Self-limited backswitching of a ferroelectric gate in its own depolarisation field

Statement

A ferroelectric layer in series with an insulator, between short-circuited electrodes, carries a field that opposes its polarisation P and is proportional to it. Under the premises listed below, this field drives P down from its written value P₀ according to

dP/dt = −(P/t₀) exp(−A/P),  with A = E_a ε₀(ε_f + ε_i d_f/d_i).  (1)

Here t₀ and E_a are the time prefactor and the activation field of switching, and ε₀ is the vacuum permittivity. The ferroelectric has thickness d_f and relative permittivity ε_f, and the insulator has d_i and ε_i. The constant A is the activation field divided by the depolarisation field per unit polarisation, so it has the dimension of a polarisation. Equation (1) has four consequences.

(a) At every time t ≥ 0,

Ei(A/P) − Ei(A/P₀) = t/t₀,  (2)

where Ei is the exponential integral. P decreases monotonically, is positive at every finite time and tends to zero.

(b) With L = ln(t/t₀),

P = A/(L + ln L + δ),  where δ → 0 as t → ∞.  (3)

To leading order P therefore falls as A/ln(t/t₀).

(c) The time at which P has fallen to a fraction r of P₀, with 0 < r < 1, is

t_r = t₀[Ei(A/(rP₀)) − Ei(A/P₀)].  (4)

At fixed P₀, r and t₀ it increases with A.

(d) The ratio of the polarisations of two identical gates written to different positive values tends to 1. For every P₀ ≤ A and t > 0 the polarisation obeys

P < A/w,  where w > 0 is defined by Ei(w) = t/t₀.  (5)

Premises and conventions

1. The stack consists of a metal gate, the ferroelectric, the insulator and the channel. The layers are planar and laterally unbounded, and the gate and channel are treated as equipotential conductors. Fields and polarisation count as positive from gate to channel. V is the gate potential relative to the channel, and there is no built-in voltage. SI units are used.

2. P is the switchable polarisation averaged over the domains, and it is treated as uniform. The displacement is ε₀ε_f E_f + P in the ferroelectric and ε₀ε_i E_i in the insulator, where E_f and E_i are the fields in the two layers. The constant ε_f describes the response that does not involve switching.

3. No charge flows through the layers, and there is no free charge in them or at their common interface.

4. During storage V = 0, and the polarisation starts from P₀ > 0 at t = 0. The oppositely written state follows by reversing the signs of P and of both fields.

5. P relaxes towards zero by the first-order law dP/dt = −P/τ. The time constant follows Merz's law in the instantaneous field, τ = t₀ exp(E_a/|E_f|). The temperature is fixed, and t₀ and E_a are positive constants belonging to that temperature.

6. A read operation leaves P unchanged. The transistor reaches its threshold when the charge per area on the channel reaches a fixed value, the same for both stored states.

For u > 0, Ei(u) is the principal value of the integral of eˣ/x from −∞ to u, so that its derivative is eᵘ/u. This derivative exceeds both 1 and 1/u. The first bound makes Ei tend to +∞ as u → ∞, and the second makes it tend to −∞ as u → 0. Ei is thus strictly increasing on the positive axis and takes each real value there once.

Step 1. The depolarisation field and the rate equation

By Gauss's law and premise 3, the displacement D has the same value in both layers. The voltage drops across the layers add up to V. Hence

D = ε₀ε_f E_f + P = ε₀ε_i E_i,
E_f d_f + E_i d_i = V.  (6)

At V = 0 the second relation gives E_i = −E_f d_f/d_i. Inserting this in the first gives P = −ε₀(ε_f + ε_i d_f/d_i)E_f, that is

E_f = −βP,  with β = 1/[ε₀(ε_f + ε_i d_f/d_i)].  (7)

Since β is positive, the field opposes the polarisation. The exponent in Merz's law becomes E_a/(βP) = A/P with A = E_a/β, and premise 5 turns into equation (1). A fall in P weakens the field and lengthens the time constant τ = t₀ exp(A/P). In this sense the backswitching limits itself.

The same relations connect P with the quantity that is read. Substituting E_f = (D − P)/(ε₀ε_f) and E_i = D/(ε₀ε_i) in the voltage sum gives

V = D[d_f/(ε₀ε_f) + d_i/(ε₀ε_i)] − P d_f/(ε₀ε_f).

The channel carries the charge −D per area, so by premise 6 the threshold lies at a fixed D. The polarisation therefore shifts the threshold voltage by −P d_f/(ε₀ε_f). The states +P and −P are separated by the memory window

ΔV = 2P d_f/(ε₀ε_f),  (8)

which decays in proportion to P.

Step 2. Integration: proof of (a)

Put u = A/P and u₀ = A/P₀. By equation (7), u is the ratio of the activation field to the magnitude of the depolarisation field. The chain rule and equation (1) give

du/dt = −(A/P²) dP/dt = (u/t₀) exp(−u).

The variables separate:

(eᵘ/u) du = dt/t₀.

The left side is the differential of Ei(u). Integration from u₀ at time zero to u at time t gives Ei(u) − Ei(u₀) = t/t₀, which is equation (2).

Because Ei takes each real value once, this relation fixes one finite u for each t ≥ 0. That u increases with t and grows without bound. Thus P = A/u decreases, stays positive and tends to zero. The right side of equation (1) is continuously differentiable for P > 0, so by the uniqueness theorem for ordinary differential equations there is no other solution starting from P₀.

Step 3. Late times: proof of (b)

Define g(u) = u exp(−u) Ei(u), the ratio of Ei(u) to eᵘ/u. Both functions diverge as u → ∞, and their derivatives are eᵘ/u and (eᵘ/u)(1 − 1/u). The ratio of the derivatives tends to 1, so g → 1 by l'Hôpital's rule.

With η = t₀Ei(u₀)/t, which tends to zero as t → ∞, equation (2) reads

g eᵘ/u = (t/t₀)(1 + η).  (9)

Take t large enough that L and 1 + η are positive. The logarithm of equation (9) is

u − ln u + ln g = L + ln(1 + η).

Divide by u and let t → ∞. Since (ln u)/u, ln g and ln(1 + η) all tend to zero, L/u → 1. Now define δ = u − L − ln L. The last displayed equation gives

δ = ln(u/L) − ln g + ln(1 + η),

and each of the three terms tends to zero. With P = A/u this proves equation (3). The leading form A/L differs from P by the factor u/L = 1 + (ln L + δ)/L, so its relative error vanishes as (ln L)/L.

The fractional loss per unit of ln t follows from equations (1) and (9):

−d(ln P)/d(ln t) = t/τ = (t/t₀) exp(−u) = g/[u(1 + η)].  (10)

At late times this approaches 1/u = P/A. The time constant then exceeds the elapsed time by a factor that is asymptotically equal to u, and this factor itself keeps growing. The fractional loss rate per decade of time is ln 10 times the value in equation (10).

Step 4. Retention time: proof of (c)

Setting P = rP₀ in equation (2) gives equation (4). With y = P/P₀, direct separation of equation (1) gives the same time as

t_r = t₀ ∫ exp[A/(P₀y)] dy/y,  taken from y = r to y = 1.

The integrand increases with A at every y, so t_r does too. By the expression for A in equation (1), a thinner insulator or one of higher permittivity therefore lengthens the retention time when the other parameters are held fixed.

Step 5. Loss of the initial value: proof of (d)

Let P(t) start from P₀, and let a second gate start from the smaller value rP₀. The first gate passes through that value at t_r. Equation (1) does not contain the time explicitly, so by uniqueness the polarisation of the second gate is P(t + t_r). The logarithm of the ratio of the two polarisations is the integral of 1/τ from t to t + t_r. As τ increases with time,

0 < ln[P(t)/P(t + t_r)] < (t_r/t₀) exp[−A/P(t)].  (11)

The right side tends to zero because P does, so the ratio tends to 1.

If P₀ ≤ A, then u₀ ≥ 1 and Ei(u₀) ≥ Ei(1) = 1.90, which is positive. Equation (2) then gives Ei(u) > t/t₀ = Ei(w). Hence u > w, which is inequality (5). By equation (7) the field that survives at time t obeys |E_f| < E_a/w. This bound contains neither the written polarisation nor the thicknesses and permittivities of the stack.

Numerical illustration

Consider a model of a SrBi₂Ta₂O₉ transistor gate stored at 85 °C. All its parameters are assumed round values for that temperature, so the results belong to the model and not to the material. The assumed ferroelectric layer has d_f = 200 nm and ε_f = 200, and the assumed insulator has d_i = 10 nm and ε_i = 20. The assumed switching parameters are E_a = 500 kV/cm and t₀ = 1 ns, and the assumed written polarisation is P₀ = 2 μC/cm².

Equations (1), (7) and (8) give A = 26.6 μC/cm², an initial depolarisation field of magnitude 37.6 kV/cm and an initial window of 4.52 V. Thus u₀ = 13.3, and the initial time constant is τ₀ = t₀ exp(u₀) = 0.586 ms.

The table gives P from equation (2), the window from equation (8) and the two late-time forms. The last row is ten years. Polarisations are in μC/cm².

t (s) | P | ΔV (V) | A/(L + ln L) | A/L
0.001 | 1.60 | 3.61 | 1.62 | 1.92
1 | 1.11 | 2.52 | 1.12 | 1.28
1000 | 0.856 | 1.93 | 0.858 | 0.961
10⁶ | 0.696 | 1.57 | 0.698 | 0.769
3.16 × 10⁸ | 0.603 | 1.36 | 0.604 | 0.659

At ten years the form A/L exceeds P by 9.3 %, and the form A/(L + ln L) exceeds it by 0.15 %.

A time constant frozen at τ₀ would halve the polarisation in τ₀ ln 2 = 0.406 ms. With the self-limiting field, equation (4) gives a halving time of 13.5 s. After ten years 30.1 % of P₀ remains, the field has fallen to 11.3 kV/cm, and by equation (10) the loss rate is 5.4 % per decade.

A gate written to P₀/2 reaches nearly the same ten-year state: by inequality (11), the logarithm of the ratio of the two polarisations is then at most about 9.9 × 10⁻¹⁰. Halving the insulator thickness at the original P₀, in contrast, raises A to 44.3 μC/cm² and lengthens the halving time from 13.5 s to 12.3 years.

Step 5, the loss of the initial value, is illustrated by plotting P from equation (2) against storage time for gates written to P₀ = 2 μC/cm² and to P₀/2, both with the original A = 26.6 μC/cm² and t₀ = 1 ns. The second gate keeps almost all of its polarisation until the first has fallen to the same level, at the halving time of 13.5 s, and the two curves then merge. Their common decay closely follows the form A/(L + ln L) of Step 3, while the leading form A/L still lies visibly above it at ten years.

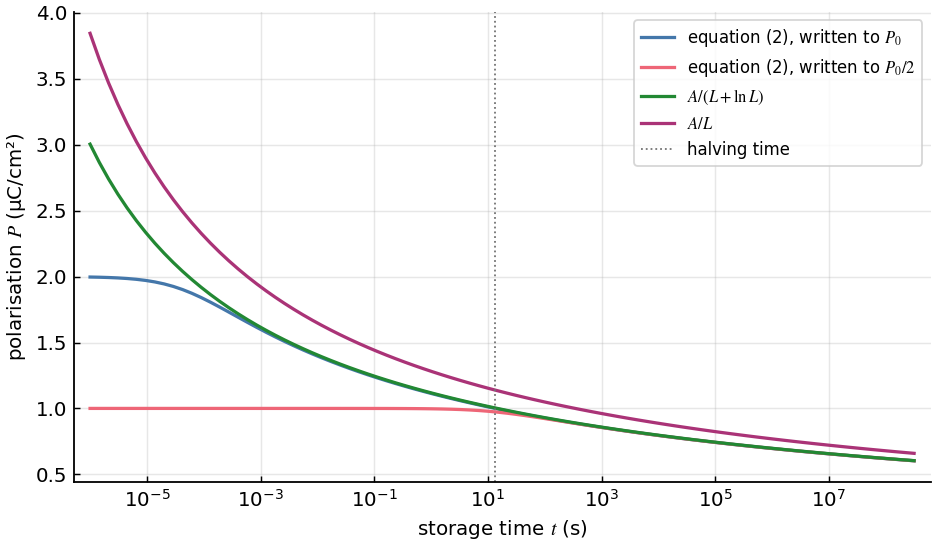

